# Gel point of a stepwise curing resin: limits and scaling

**Problem.** Units A (molar mass $M_A$, $f\ge2$ groups) bond only to units B ($M_B$, $g\ge2$ groups), with equal and independent reactivity, no loops and no by-product. With $r$ the initial ratio of A groups to B groups, the conversions are $p_A=p$ and $p_B=rp$. Find the gel point, where the weight-average molar mass $M_w$ diverges, and the limiting regimes. Evaluate them for a diepoxide underfill with a tetrafunctional diamine at $r=1$.

**1. Dimensions.** The two masses carry the same dimension and the other inputs none, so $M_w=M_B\,\Phi(p,r,f,g,\mu)$ with $\mu=M_A/M_B$.

**2. Gel point.** Let $W_A$ and $W_B$ be the mean masses attached beyond a random A or B group. A reacted group carries its partner unit and that unit's other branches:

$$W_A=p[M_B+(g-1)W_B],\qquad W_B=rp[M_A+(f-1)W_A].$$

Iteration gives geometric series of ratio $Krp^2$, where $K=(f-1)(g-1)$. They diverge at

$$\boxed{p_c=\frac1{\sqrt{r(f-1)(g-1)}}}$$

independently of $\mu$. The mass fraction of A is $w=rM_A/(fD)$, with $D=rM_A/f+M_B/g$. Hence $M_w=w(M_A+fW_A)+(1-w)(M_B+gW_B)$. For $x=p/p_c<1$ this becomes

$$M_w=M_0+\frac{ax+bx^2}{1-x^2},$$

$$M_0=\frac{rM_A^2/f+M_B^2/g}{D},\quad a=\frac{2rp_cM_AM_B}{D},\quad b=\frac{r(g-1)M_A^2+(f-1)M_B^2}{KD}.$$

**3. Conversion.** Early in the cure,

$$M_w=M_0+ax+bx^2+O(x^3).$$

Near the gel point, with $\epsilon=1-x$ and $C=(a+b)/2$,

$$M_w=\frac C\epsilon+M_0-\frac{a+3b}{4}+O(\epsilon).$$

Defining the crossover by $M_w=2M_0$ gives a quadratic with positive root

$$x_\times=\frac{\sqrt{a^2+4M_0(M_0+b)}-a}{2(M_0+b)}.$$

**4. Stoichiometry.** The minority groups have, at the gel point, the conversion

$$p_m=\max(1,r)\,p_c=K^{-1/2}\left[1+\tfrac12|r-1|+O((r-1)^2)\right].$$

It is smallest at $r=1$, where the minority species changes. Gelation before exhaustion requires $p_m<1$, that is $1/K<r<K$. Just inside either edge, at $r=(1+\eta)/K$ or $r=K/(1+\eta)$, we have $p_m=1-\eta/2+O(\eta^2)$.

For $r\to0$ the fully cured resin ($p=1$) has the finite mass

$$M_w=M_B\left[1+\frac{rg}{f}(\mu+f)(\mu+f-1)+O(r^2)\right].$$

The limit $r\to\infty$ at $p_B=1$ follows by exchanging $M_A\leftrightarrow M_B$, $f\leftrightarrow g$, $r\to1/r$ and $\mu\to1/\mu$.

**5. Functionality.** For $f=g=2$, $K=1$ and the window closes: divergence needs $r=p=1$. For large $f$ and $g$,

$$p_c=\frac1{\sqrt{rfg}}\left[1+\frac1{2f}+\frac1{2g}+\dots\right].$$

**6. Mass ratio.** With $s=\sqrt{r(g-1)/(f-1)}$ and $u=rg/f$, the amplitude of the divergence is

$$C=\frac{gM_B}{2(g-1)}\,\frac{(1+s\mu)^2}{1+u\mu}.$$

Its limits are

$$C\simeq\frac{gM_B}{2(g-1)}\left[1+(2s-u)\mu\right]\quad(\mu\to0),$$

$$C\simeq\frac{fM_A}{2(f-1)}\left[1+\frac{2/s-1/u}{\mu}\right]\quad(\mu\to\infty).$$

The leading terms cross at $\mu_\times=g(f-1)/[f(g-1)]$.

**7. Underfill.** Let A be the diepoxide ($f=2$) and B the diamine ($g=4$ amine hydrogens). Then $K=3$, the window is $1/3<r<3$, and $\mu_\times=2/3$. At $r=1$ the gel point is $p_c=1/\sqrt3$ = **0.577**.

Assume model masses $M_A$ = 340 g/mol and $M_B$ = 200 g/mol, so that $\mu$ = 1.70 exceeds $\mu_\times$. The model gives $M_0$ = 308, $a$ = 357, $b$ = 586 and $C$ = 471, all in g/mol. The mass doubles at $p$ = 0.243. The table compares step 2 with the two expansions of step 3, in g/mol.

Over what part of the cure does each expansion hold? The plot shows $M_w$ and both expansions against $x=p/p_c$ for the underfill, with $f=2$, $g=4$, $r=1$, $M_A$ = 340 g/mol and $M_B$ = 200 g/mol. The early expansion follows the full result at small $x$ but misses the divergence, while the near-gel expansion starts too low and closes in as $x\to1$; at the crossover $x_\times$ = 0.420 they fall short by 8.8% and 3.8%, respectively.

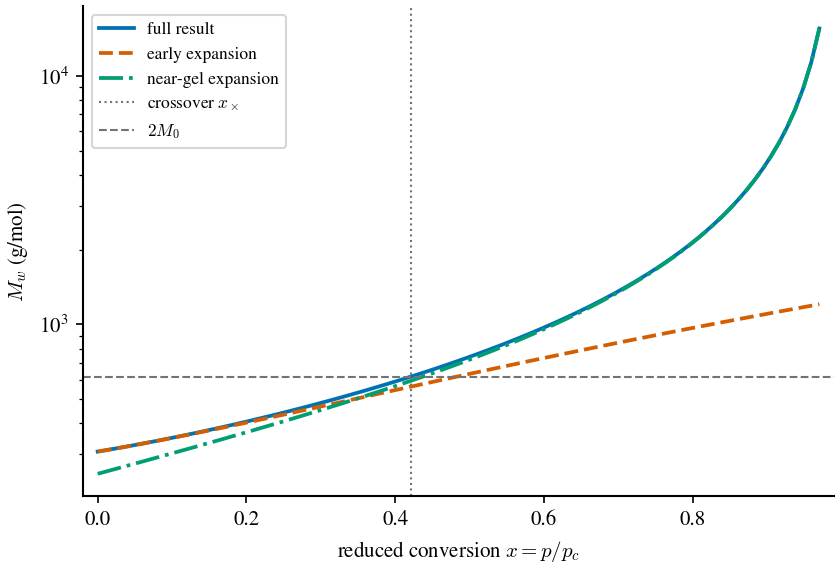

| $x$ | $M_w$ | Early expansion | Near-gel expansion |
|---|---|---|---|
| 0.1 | 350.2 | 349.7 | 303.3 |
| 0.420 (crossover) | 616.4 | 561.9 | 593.0 |
| 0.9 | 4497 | 1104 | 4494 |